## The unbounded-sheet assumption in anisotropic four-point probing

**Model.** A laser-crystallised polysilicon film with elongated grains is treated as a homogeneous two-dimensional sheet with point contacts. The principal axes are $x,y$, with sheet resistances $R_x,R_y$. Put $R_g=\sqrt{R_xR_y}$ and $k=R_x/R_y$. Probe spacing (or square side) is $s$. Readings are voltage over current, $V/I$.

### Where the assumption enters

Current conservation away from the contacts reads

$$\frac{1}{R_x}\frac{\partial^2V}{\partial x^2}+\frac{1}{R_y}\frac{\partial^2V}{\partial y^2}=0 .$$

In scaled coordinates $\xi=\sqrt{R_x}\,x$, $\eta=\sqrt{R_y}\,y$ this is Laplace's equation. A contact feeding current $I$ into an **unbounded** sheet gives

$$V=-\frac{I R_g}{2\pi}\ln\rho+\text{const},\qquad \rho^2=R_xx^2+R_yy^2 .$$

This is the step that uses the assumption: no edge condition is imposed.

Let current enter at $A$ and leave at $B$, with voltage $V_P-V_Q$. Superposition gives

$$\frac{V_P-V_Q}{I}=\frac{R_g}{2\pi}\ln\frac{\rho_{PB}\,\rho_{QA}}{\rho_{PA}\,\rho_{QB}} .$$

- **In-line probe**, outer contacts carrying current: all $\rho$ share one angle-dependent factor, which cancels. The logarithm is $\ln4$, so the reading is $(\ln2/\pi)R_g$ at every angle.
- **Square probe**, current along an $x$-directed side, voltage along the opposite side: the squared diagonal is $(R_x+R_y)s^2$, the squared $y$-side $R_ys^2$. The reading is $(R_g/2\pi)\ln(1+k)$.

### Dropping it: one insulating edge

Let the film fill $y>0$, with a straight insulating edge at $y=0$, parallel to a principal axis. The other edges stay at infinity. The probe centre lies at distance $D$ from the edge.

Add to each contact an image of equal sign at $-y$. Then $V$ is even in $y$, so $\partial V/\partial y=0$ at the edge. The resistance tensor is diagonal in these axes, so no current crosses the edge.

Measure scaled contact positions $\mathbf a_i=(\xi_i,\eta_i)$ from the probe centre, and put $H=\sqrt{R_y}\,D$. The distance from contact $i$ to the image of $j$ obeys

$$\rho_{ij}^{*2}=(\xi_i-\xi_j)^2+(2H+\eta_i+\eta_j)^2 .$$

To second order in the offsets over $H$,

$$\ln\rho^*_{ij}=\ln2H+\frac{\eta_i+\eta_j}{2H}+\frac{(\xi_i-\xi_j)^2-(\eta_i+\eta_j)^2}{8H^2}.$$

Terms depending on one contact alone cancel in the four-contact combination. The mixed term $-\mathbf a_i\cdot\mathbf a_j/4H^2$ survives and adds to the logarithm

$$\boxed{\;\delta=\frac{(\mathbf a_P-\mathbf a_Q)\cdot(\mathbf a_A-\mathbf a_B)}{4H^2}\;}$$

**In-line probe** at angle $\theta$ to the edge:

$$\delta_{\rm line}=\frac{3s^2}{4D^2}\left(\sin^2\theta+k\cos^2\theta\right).$$

**Square probe**, current side parallel to the edge:

$$\delta_{\rm sq}=\frac{k s^2}{4D^2}.$$

The relative corrections are $\delta_{\rm line}/(2\ln2)$ and $\delta_{\rm sq}/\ln(1+k)$. For $k\neq1$ the in-line reading now depends on angle already at this order.

### Size in the polysilicon model

Assumed sheet resistances: 200 Ω along the grains and 800 Ω across them. Geometry: $s=$ 1 mm, $D=$ 5 mm.

An edge along the grains has $k=$ 0.250. An edge across the grains has $k=$ 4, because $x$ follows the edge.

The full image sums, for comparison, are

$$\delta_{\parallel}=\ln\frac{4D^2+4ks^2}{4D^2+ks^2},\quad
\delta_{\perp}=\ln\frac{4D^2-s^2}{4D^2-4s^2},\quad
\delta_{\rm sq}=\ln\!\left(1+\frac{ks^2}{4D^2}\right),$$

where $\parallel,\perp$ give the line's direction relative to the edge.

| Edge | Probe | First correction, % | Full image sum, % |
|---|---|---:|---:|
| along grains | line ∥ edge | 0.541 | 0.538 |
| along grains | line ⊥ edge | 2.16 | 2.22 |
| along grains | square | 1.12 | 1.12 |
| across grains | line ∥ edge | 8.66 | 7.88 |
| across grains | line ⊥ edge | 2.16 | 2.22 |
| across grains | square | 2.49 | 2.44 |

The unbounded sheet gives an in-line reading of 88.3 Ω. Near the edge across the grains, the full sum gives 90.2 Ω with the line normal to the edge and 95.2 Ω with it parallel. Inserting either reading into the unbounded formula overestimates $R_g$.

### Distance rule

Since $\sin^2\theta+k\cos^2\theta\le\max(1,k)$, the first in-line correction stays within a relative tolerance $\varepsilon$ at every angle if

$$D\ge s\sqrt{\frac{3\max(1,k)}{8\,\varepsilon\ln2}} .$$

For $\varepsilon=$ 1 % and the edge across the grains, this requires $D\ge$ 14.7 mm. What sets the distance is $D/s$ measured in scaled coordinates: for a line parallel to the edge, the anisotropy replaces $D$ by $D/\sqrt{k}$.

The plot below shows the relative correction to the in-line reading against $D$ for the edge across the grains, with $s=$ 1 mm and $k=$ 4 held fixed. The line parallel to the edge needs about twice the distance of the normal line to come down to the tolerance of 1 %. Close to the edge the first correction is too large for the parallel line and too small for the normal one, while farther out it merges with the full image sum.

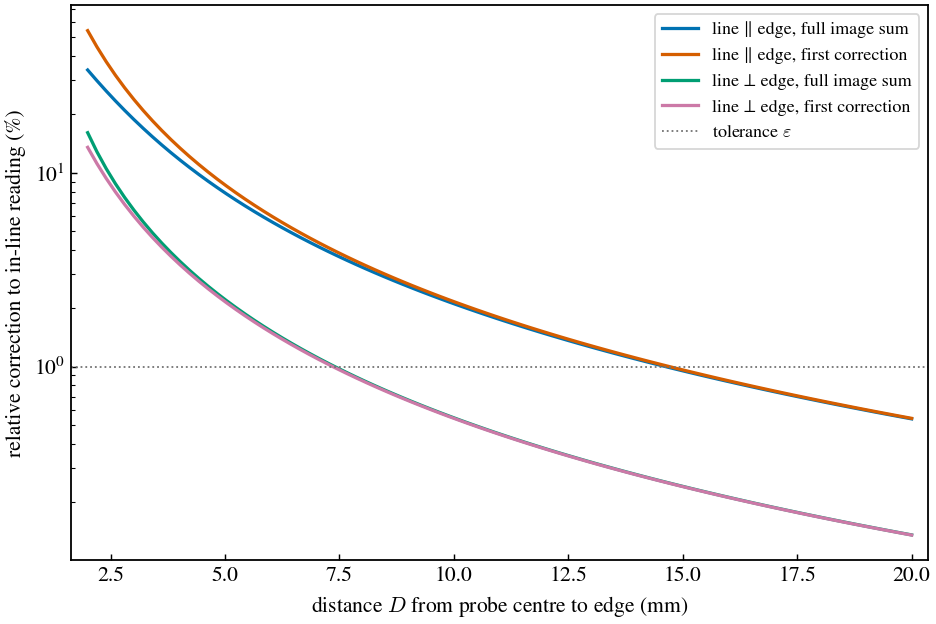

